# The base resistance under a stripe emitter

Dear colleague,

Your stripe emitter of width $W$ and length $L$ sits on a base layer of sheet resistance $R_s$. With uniform injection, the part of the base under the emitter acts as a resistance

$$R_B=\frac{R_sW}{3L}\quad\text{(one base contact)},\qquad R_B=\frac{R_sW}{12L}\quad\text{(two base contacts)}.$$

Below I derive both values from the heat produced in the base, show that the same values appear in the small-signal input impedance, and bound the error made by taking the injection as uniform.

## Premises

1. The emitter covers $0<x<W$ and $0<y<L$. The base beneath it is a homogeneous sheet whose potential $V(x)$ depends on $x$ alone, so the lateral current flows along $x$. I call this current $i(x)$ and count it positive towards increasing $x$.
2. A steady base current $I_B>0$ enters the sheet at its edges and leaves it vertically through the emitter junction, with the same density $J=I_B/(WL)$ everywhere. The collector current crosses the sheet vertically and adds nothing to $i(x)$.
3. With one contact, current enters at $x=0$ and none passes the edge $x=W$. With two contacts, current enters at both edges, which are held at the same potential.
4. The resistance is defined by power: $P=R_BI_B^2$, where $P$ is the Joule heat of the lateral current in $0<x<W$. The contacts and the base outside the emitter edges are not part of $R_B$.

## The lateral current

Consider the slice between $x$ and $x+dx$. In the steady state, the current that enters it laterally and does not leave it laterally must leave through the junction:

$$i(x)-i(x+dx)=JL\,dx\quad\Longrightarrow\quad \frac{di}{dx}=-JL=-\frac{I_B}{W}.$$

Let $f$ be the fraction of the base current that enters at the left edge, so that $i(0)=fI_B$. Integration from the left edge gives

$$i(x)=I_B\left(f-\frac{x}{W}\right).$$

At the right edge $i(W)=-(1-f)I_B$. The minus sign means that the remaining current, $(1-f)I_B$, enters there and flows to the left. Both contact arrangements are thus contained in one formula, and they differ in the value of $f$.

## The heat

For current along $x$, the slice is a resistor of length $dx$ and width $L$, so its resistance is $R_s\,dx/L$. It produces the heat $i^2R_s\,dx/L$. Summing over the slices, with $s=x/W$,

$$P=\frac{R_s}{L}\int_0^W i(x)^2\,dx=I_B^2\,\frac{R_sW}{L}\int_0^1(f-s)^2\,ds .$$

The integral is $f^2-f+\tfrac13$. Completing the square and dividing by $I_B^2$,

$$R_B(f)=\frac{R_sW}{L}\left[\left(f-\tfrac12\right)^2+\tfrac1{12}\right].$$

## Fixing the fraction

**One contact.** No current passes $x=W$, so $i(W)=0$ and $f=1$. The bracket is $\tfrac14+\tfrac1{12}=\tfrac13$, hence

$$R_B=\frac{R_sW}{3L}.$$

**Two contacts.** Ohm's law for the slice reads $dV/dx=-R_si/L$. The potential difference between the edges is therefore

$$V(0)-V(W)=\frac{R_s}{L}\int_0^W i\,dx=\frac{I_BR_sW}{L}\left(f-\tfrac12\right).$$

The edges are at the same potential, so $f=\tfrac12$ and

$$R_B=\frac{R_sW}{12L}.$$

The formula for $R_B(f)$ has its minimum at this same $f$: equal contact potentials divide the current in the way that produces the least heat.

The factor of 4 between the two results can also be read from the geometry. At $f=\tfrac12$ the lateral current vanishes at the centre, $x=W/2$. Each half is then a stripe of width $W/2$ with one contact, and has the resistance $R_sW/(6L)$. The two halves carry equal currents in parallel, which gives $R_sW/(12L)$.

## The same resistance as a mean voltage drop

You may prefer to think of $R_B$ as a voltage divided by a current. Let $V_c$ be the potential at the contacted edge or edges, and let $u(x)=V_c-V(x)$ be the drop from there to the point $x$. Then $du/dx=R_si/L$, and integration by parts turns the heat into

$$P=\int_0^W i\,\frac{du}{dx}\,dx=\Big[i\,u\Big]_0^W-\int_0^W u\,\frac{di}{dx}\,dx=\Big[i\,u\Big]_0^W+\frac{I_B}{W}\int_0^W u\,dx .$$

The boundary term vanishes in both cases. With one contact, $u(0)=0$ and $i(W)=0$; with two, $u(0)=u(W)=0$. Hence

$$R_B=\frac{\bar u}{I_B},\qquad \bar u=\frac1W\int_0^W u\,dx .$$

Under uniform injection the power-equivalent resistance is therefore the mean drop divided by the base current. The drops themselves follow by integrating $du/dx$:

$$u=\frac{I_BR_sW}{L}\left(s-\frac{s^2}{2}\right)\ \text{(one contact)},\qquad u=\frac{I_BR_sW}{2L}\left(s-s^2\right)\ \text{(two contacts)}.$$

Their largest values are

$$u_{\max}=\frac{I_BR_sW}{2L}\ \text{at } x=W,\qquad u_{\max}=\frac{I_BR_sW}{8L}\ \text{at } x=\frac W2 ,$$

respectively. Dividing the largest drop by $I_B$ would thus overstate $R_B$, by a factor $\tfrac32$ in both cases.

## What a small radio-frequency signal sees

Now add a small signal with time factor $e^{j\omega t}$, and write $\tilde v(x)$ and $\tilde\imath(x)$ for the phasors of base potential and lateral current. Three further premises are needed: emitter and collector are at signal ground; the base has the same admittance $y(\omega)$ per unit area to ground at every $x$; and the sheet itself remains a pure resistance. Current conservation and Ohm's law become

$$\frac{d\tilde\imath}{dx}=-yL\,\tilde v,\qquad \frac{d\tilde v}{dx}=-\frac{R_s}{L}\,\tilde\imath .$$

Differentiating the second equation and inserting the first gives $\tilde v''=\kappa^2\tilde v$ with $\kappa^2=yR_s$. With one contact, $\tilde\imath(W)=0$ requires $\tilde v'(W)=0$, so that

$$\tilde v=A\cosh\kappa(W-x),\qquad \tilde\imath=-\frac{L}{R_s}\tilde v'=\frac{AL\kappa}{R_s}\sinh\kappa(W-x).$$

The impedance at the contacted edge is the ratio of the two at $x=0$:

$$Z_1=\frac{R_s}{L\kappa}\coth\kappa W .$$

For small $\theta$, $\coth\theta=1/\theta+\theta/3+O(\theta^3)$. Let $Y=yWL$ be the total admittance of the stripe. Then, for $|\kappa W|\to0$,

$$Z_1=\frac1Y+\frac{R_sW}{3L}+O\!\left(\frac{R_sW}{L}\,|\kappa W|^2\right).$$

With two contacts driven by the same voltage, symmetry makes $\tilde\imath$ vanish at the centre. The input is two stripes of width $W/2$ in parallel:

$$Z_2=\frac{R_s}{2L\kappa}\coth\frac{\kappa W}{2}=\frac1Y+\frac{R_sW}{12L}+O\!\left(\frac{R_sW}{L}\,|\kappa W|^2\right).$$

To this order, the distributed base is the whole junction admittance in series with the resistance found from the heat.

## How far non-uniform injection can shift the result

The drop $u$ lowers the junction voltage away from the contact, which works against premise 2. To bound the effect, I replace uniform injection by an assumed exponential law with unit ideality factor and an emitter at one potential,

$$J(x)=J(0)\,e^{-qu(x)/k_BT},$$

where $q$ is the elementary charge. I keep the total $I_B$ and the power definition of $R_B$.

Take one contact first. The current $i(x)=L\int_x^WJ\,dx'$ is nowhere negative, so $u$ does not decrease with $x$ and $J$ does not increase. The mean of $J$ over the interval from $x$ to $W$ is then at most its mean over the whole width, which says

$$i(x)\le I_B\left(1-\frac xW\right).$$

The right-hand side is the uniform-injection current. Hence $u(x)$ nowhere exceeds the uniform-injection value $u_{\max}=I_BR_sW/(2L)$, and $J(x)\ge\rho J(0)$ with $\rho=e^{-qu_{\max}/k_BT}$. Since $J$ is largest at the contact, $I_B\le J(0)WL$. Therefore

$$i(x)\ge\rho J(0)L(W-x)\ge\rho I_B\left(1-\frac xW\right).$$

Squaring both bounds on $i$ and integrating gives

$$\rho^2\,\frac{R_sW}{3L}\le R_B\le\frac{R_sW}{3L}.$$

For two contacts and an injection profile symmetric about the centre, the same argument applies to each half, with width $W/2$ and current $I_B/2$. The result is

$$\rho^2\,\frac{R_sW}{12L}\le R_B\le\frac{R_sW}{12L},\qquad u_{\max}=\frac{I_BR_sW}{8L}.$$

The uniform-injection formula is thus an upper bound for this law, and it is approached as $qu_{\max}/k_BT\to0$.

## Your InP HBT

Your emitter is 200 nm wide and 4000 nm long, and the base sheet resistance is 800 Ω per square. The common factor is $R_sW/L=$ 40 Ω. For the bounds I take an assumed base current of 0.2 mA and an assumed temperature of 300 K, at which $k_BT/q=$ 25.9 mV.

| Quantity | One contact | Two contacts |
|---|---|---|
| $R_B$, uniform injection | 13.3 Ω | 3.33 Ω |
| Largest drop $u_{\max}$, uniform injection | 4 mV | 1 mV |
| Lower bound on $R_B$, exponential injection | 9.78 Ω | 3.09 Ω |

The first row needs no value for the current or the temperature. The last row belongs to the assumed operating point: there, the exponential model places $R_B$ between 9.78 Ω and 13.3 Ω for one contact, and between 3.09 Ω and 3.33 Ω for two. In this model, adding the second contact therefore lowers the resistance under the emitter even when non-uniform injection is allowed for.

The base current $I_B$ is varied in the plot for your stripe with one contact, while $W=$ 200 nm, $L=$ 4000 nm, $R_s=$ 800 Ω per square and $T=$ 300 K are held fixed. The resistance found by solving the exponential model numerically falls as the current rises, but it stays much closer to the uniform-injection value than to the lower bound.

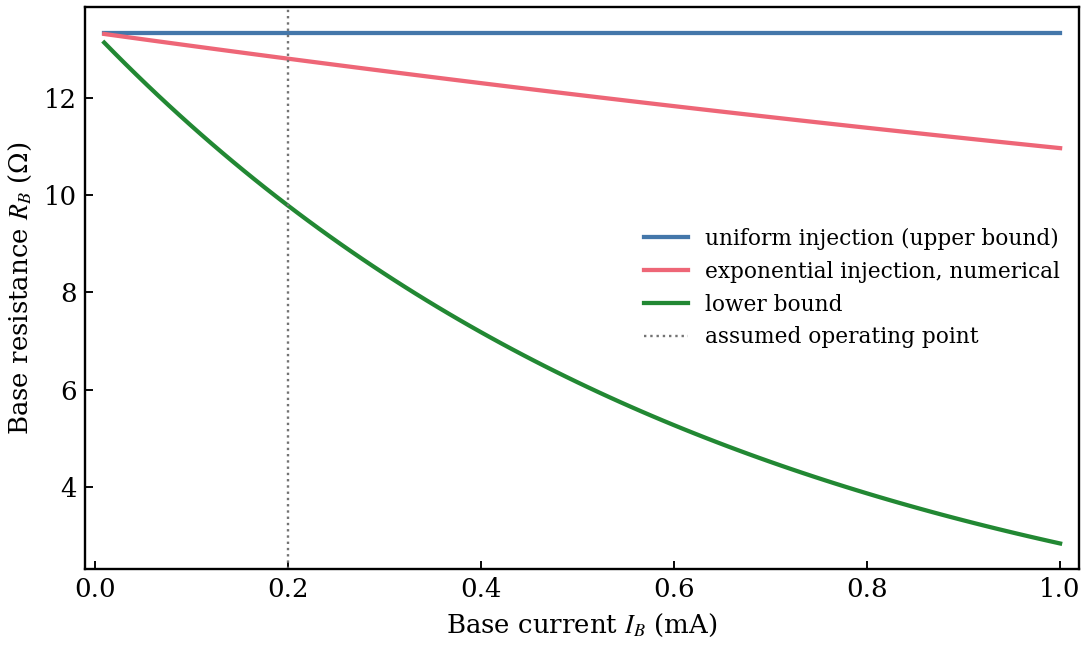

